# Slip-corrected Stokes drag on a sphere

## Result

A rigid sphere of radius $a$ moves steadily at speed $U$ through an unbounded fluid of viscosity $\mu$. The fluid slips on its surface with slip length $b\ge 0$. In creeping flow the drag has the magnitude

$$F=6\pi\mu aU\,\frac{1+2b/a}{1+3b/a}.$$

The slip correction $C$ is defined as the divisor of the no-slip drag, $F=6\pi\mu aU/C$. Hence

$$C=\frac{1+3b/a}{1+2b/a}=1+\frac{b}{a}+O\!\left(\frac{b^2}{a^2}\right).$$

## Premises and conventions

1. The fluid is Newtonian and incompressible, with constant $\mu$. Inertia and body forces are omitted, so that
$$\nabla p=\mu\nabla^2\mathbf v,\qquad \nabla\cdot\mathbf v=0.$$
2. The frame is that of the sphere, whose centre is the origin. The sphere does not rotate. Far away $\mathbf v\to U\mathbf e_z$ and $p\to p_\infty$. The disturbance of the velocity decays at least as $1/r$, and the disturbances of pressure and stress decay at least as $1/r^2$.
3. The surface is impermeable: $v_r=0$ at $r=a$.
4. The Basset boundary condition holds: the tangential velocity of the fluid relative to the surface equals $b/\mu$ times the tangential traction of the fluid on the surface.

Spherical coordinates $(r,\theta,\varphi)$ have their polar axis along $\mathbf e_z$. The normal $\mathbf e_r$ points into the fluid. The traction on the sphere is therefore $\boldsymbol\sigma\cdot\mathbf e_r$, and for axisymmetric flow without swirl premise 4 reads

$$v_\theta=\frac b\mu\,\sigma_{r\theta},\qquad
\sigma_{r\theta}=\mu\left[r\frac{\partial}{\partial r}\left(\frac{v_\theta}{r}\right)+\frac1r\frac{\partial v_r}{\partial\theta}\right]\quad(r=a).$$

A positive $F$ is a force on the sphere along $+\mathbf e_z$. In the frame where the distant fluid rests, the sphere moves along $-\mathbf e_z$, so this force opposes its motion.

## Proof

### Step 1: the velocity field

The divergence of the momentum equation gives $\nabla^2p=0$. Take the decaying harmonic function with the angular dependence of the distant stream,

$$p=p_\infty+\mu U k\,\frac{\cos\theta}{r^2},$$

with a constant $k$ to be found. For the velocity write

$$v_r=U f(r)\cos\theta,\qquad v_\theta=-U g(r)\sin\theta.$$

The identity $\nabla^2(\mathbf r\cdot\mathbf v)=\mathbf r\cdot\nabla^2\mathbf v+2\nabla\cdot\mathbf v$, together with premise 1, gives

$$\nabla^2(r v_r)=\frac r\mu\frac{\partial p}{\partial r}=-\frac{2Uk\cos\theta}{r^2}.$$

With $h=rf$ this becomes

$$h''+\frac2r\,h'-\frac2{r^2}\,h=-\frac{2k}{r^2}.$$

The constant $h=k$ is a particular solution, and the homogeneous solutions are $r$ and $r^{-2}$. The distant stream fixes the coefficient of $r$ at 1. With a second constant $d$,

$$f=1+\frac kr+\frac d{r^3}.$$

Incompressibility requires

$$\frac{(r^2f)'}{r^2}-\frac2r\,g=0,$$

and therefore

$$g=f+\frac{rf'}2=1+\frac{k}{2r}-\frac{d}{2r^3}.$$

It remains to check the polar component of the momentum equation. Let $\mathbf q=\nabla p-\mu\nabla^2\mathbf v$. The construction gives $q_r=0$ and $\nabla\cdot\mathbf q=0$, while axial symmetry without swirl gives $q_\varphi=0$. Hence $\partial(\sin\theta\,q_\theta)/\partial\theta=0$, so $q_\theta=c(r)/\sin\theta$. Regularity on the axis requires $c=0$. All components of the momentum equation are satisfied.

### Step 2: the two constants

Set $\lambda=b/a$, $\kappa=k/a$ and $\delta=d/a^3$. Impermeability, $f(a)=0$, gives

$$1+\kappa+\delta=0.$$

Since $v_r$ vanishes at every $\theta$ on the surface, $\partial v_r/\partial\theta$ also vanishes there. The slip condition reduces to

$$g(a)=\lambda\,[a g'(a)-g(a)].$$

Elimination of $\delta=-1-\kappa$ gives

$$g(a)=1+\frac\kappa2-\frac\delta2=\frac32+\kappa,$$

$$a g'(a)-g(a)=-1-\kappa+2\delta=-3(1+\kappa).$$

The slip condition is thus $\tfrac32+\kappa=-3\lambda(1+\kappa)$, with the solution

$$\kappa=-\frac32\,\frac{1+2\lambda}{1+3\lambda},\qquad \delta=\frac{1}{2(1+3\lambda)}.$$

### Step 3: uniqueness

Suppose that two flows satisfy the premises. Let $\mathbf w$ be the difference of their velocities, $\boldsymbol\tau$ that of their stresses and $\mathbf e$ that of their rates of strain. Since $\nabla\cdot\boldsymbol\tau=0$ and $\nabla\cdot\mathbf w=0$,

$$\nabla\cdot(\boldsymbol\tau\cdot\mathbf w)=2\mu\,\mathbf e:\mathbf e.$$

Integrate this over the fluid inside a large concentric sphere. The integrand on the outer surface decays at least as $r^{-3}$ while the area grows as $r^2$, so the outer contribution tends to zero. On the particle $w_r=0$, and the tangential part of $\mathbf w$ is $b/\mu$ times the tangential traction $\boldsymbol\tau_t$. Since the outward normal of the fluid region is $-\mathbf e_r$ there,

$$\int 2\mu\,\mathbf e:\mathbf e\,dV+\frac b\mu\oint_{r=a}|\boldsymbol\tau_t|^2\,dS=0.$$

Both terms are non-negative, so $\mathbf e=0$. Then $\mathbf w$ is a rigid motion, and its decay at infinity makes it zero. The pressure difference has zero gradient and decays, so it is zero too. The field found in Steps 1 and 2 is therefore the flow that the premises determine.

### Step 4: the surface stresses

From $g=f+rf'/2$ and $f(a)=0$ follows $af'(a)=2[g(a)-f(a)]=3+2\kappa$. The normal stress at the surface is

$$\sigma_{rr}=-p+2\mu\frac{\partial v_r}{\partial r}
=-p_\infty+\frac{\mu U}{a}(6+3\kappa)\cos\theta.$$

The shear stress is

$$\sigma_{r\theta}=-\frac{\mu U}{a}[a g'(a)-g(a)]\sin\theta
=\frac{\mu U}{a}(3+3\kappa)\sin\theta.$$

### Step 5: the drag

Since $\mathbf e_r\cdot\mathbf e_z=\cos\theta$ and $\mathbf e_\theta\cdot\mathbf e_z=-\sin\theta$,

$$F=\oint_{r=a}(\sigma_{rr}\cos\theta-\sigma_{r\theta}\sin\theta)\,dS.$$

The uniform pressure $p_\infty$ contributes zero. The other terms use

$$\oint\cos^2\theta\,dS=\frac{4\pi a^2}{3},\qquad \oint\sin^2\theta\,dS=\frac{8\pi a^2}{3}.$$

Therefore

$$F=4\pi\mu aU\,[(2+\kappa)-2(1+\kappa)]=-4\pi\mu aU\,\kappa.$$

Inserting $\kappa$ gives the stated drag. $\square$

### Step 6: limits and small slip

At $b=0$ the formula gives the Stokes drag $6\pi\mu aU$. For $b/a\to\infty$ it gives $4\pi\mu aU$. Between these limits the drag falls monotonically, because

$$\frac{d}{d\lambda}\,\frac{1+2\lambda}{1+3\lambda}=-\frac{1}{(1+3\lambda)^2}<0.$$

Division of the two polynomials in $C$ gives

$$C=1+\frac{\lambda}{1+2\lambda}=1+\lambda-\frac{2\lambda^2}{1+2\lambda}.$$

The linear form $1+b/a$ thus exceeds $C$ by $2\lambda^2/(1+2\lambda)$, which is of second order in $b/a$.

The slip correction $C$ is plotted against $b/a$, the only parameter on which it depends, together with the linear form and the limit 3/2 for $b/a\to\infty$. The two curves share their tangent at $b/a=0$. With growing slip the full formula bends towards its limit, while the linear form crosses that limit and continues to rise.

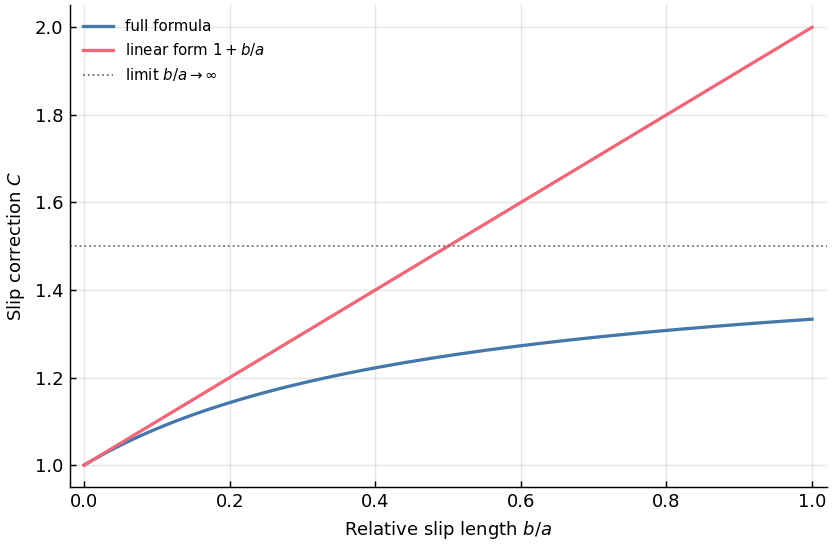

## Slip length of a gas with diffuse reflection

The illustration needs a value of $b$. Maxwell's kinetic argument supplies one under these premises:

- The gas is ideal and has a uniform temperature $T$, equal to that of the surface.
- Molecules leave the surface diffusely, with zero mean tangential velocity relative to it.
- Molecules approaching the surface have the velocity distribution of the adjoining gas: a Maxwellian drifting tangentially at the slip speed $v_s$, multiplied by $1+\Phi$. Here $\Phi$ is linear in the rate of strain and even in the molecular velocity relative to the drift.

Let $m$ be the molecular mass, $\rho=mp_\infty/(k_BT)$ the gas density and $\bar c=\sqrt{8k_BT/(\pi m)}$ the mean thermal speed. The Maxwellian part brings a mass flux $\rho\bar c/4$ to the surface, and with it the tangential momentum flux $\rho\bar c\,v_s/4$. The part with $\Phi$ carries the shear stress $\tau$ of the gas. Its contribution to the momentum flux is even in the relative velocity, so the approaching half of the molecules delivers $\tau/2$. Products of $v_s$ and $\Phi$ are of second order in $U$ and are dropped. The departing molecules carry no tangential momentum, and the balance is

$$\tau=\frac{\rho\bar c\,v_s}{4}+\frac\tau2
\quad\Longrightarrow\quad v_s=\frac{2\tau}{\rho\bar c}.$$

Comparison with $v_s=b\tau/\mu$ gives

$$b=\frac{2\mu}{\rho\bar c}=\frac{\mu}{p_\infty}\sqrt{\frac{\pi}{2}\,\frac{k_BT}{m}}.$$

## Numerical illustration: silicon fragment in hydrogen

A silicon fragment in an epitaxy reactor is modelled as a sphere of diameter 2000 nm. The surrounding hydrogen is at 1 atm and 300 K, has the molecular mass 2.016 amu, and passes the fragment at a relative speed of 1 cm/s. The model gas has an assumed viscosity of 9 × 10⁻⁶ Pa s, and reflection from the fragment is assumed to be diffuse.

The kinetic formula gives $b=$ 124 nm. With $a=$ 1000 nm, the ratio is $b/a=$ 0.124. The drag formula then yields:

| Quantity | Value |
|---|---|
| No-slip drag $6\pi\mu aU$ | 1.70 × 10⁻¹² N |
| Slip correction $C$, full formula | 1.099 |
| Slip correction, linear form $1+b/a$ | 1.124 |
| Slip-corrected drag $F$ | 1.54 × 10⁻¹² N |

The Reynolds number $\rho Ua/\mu$ of the model is 9.10 × 10⁻⁵, which is below 1/1000. Slip lowers the calculated drag by 9.03 percent relative to the no-slip value. These values belong to the spherical model with the assumed viscosity and diffuse reflection.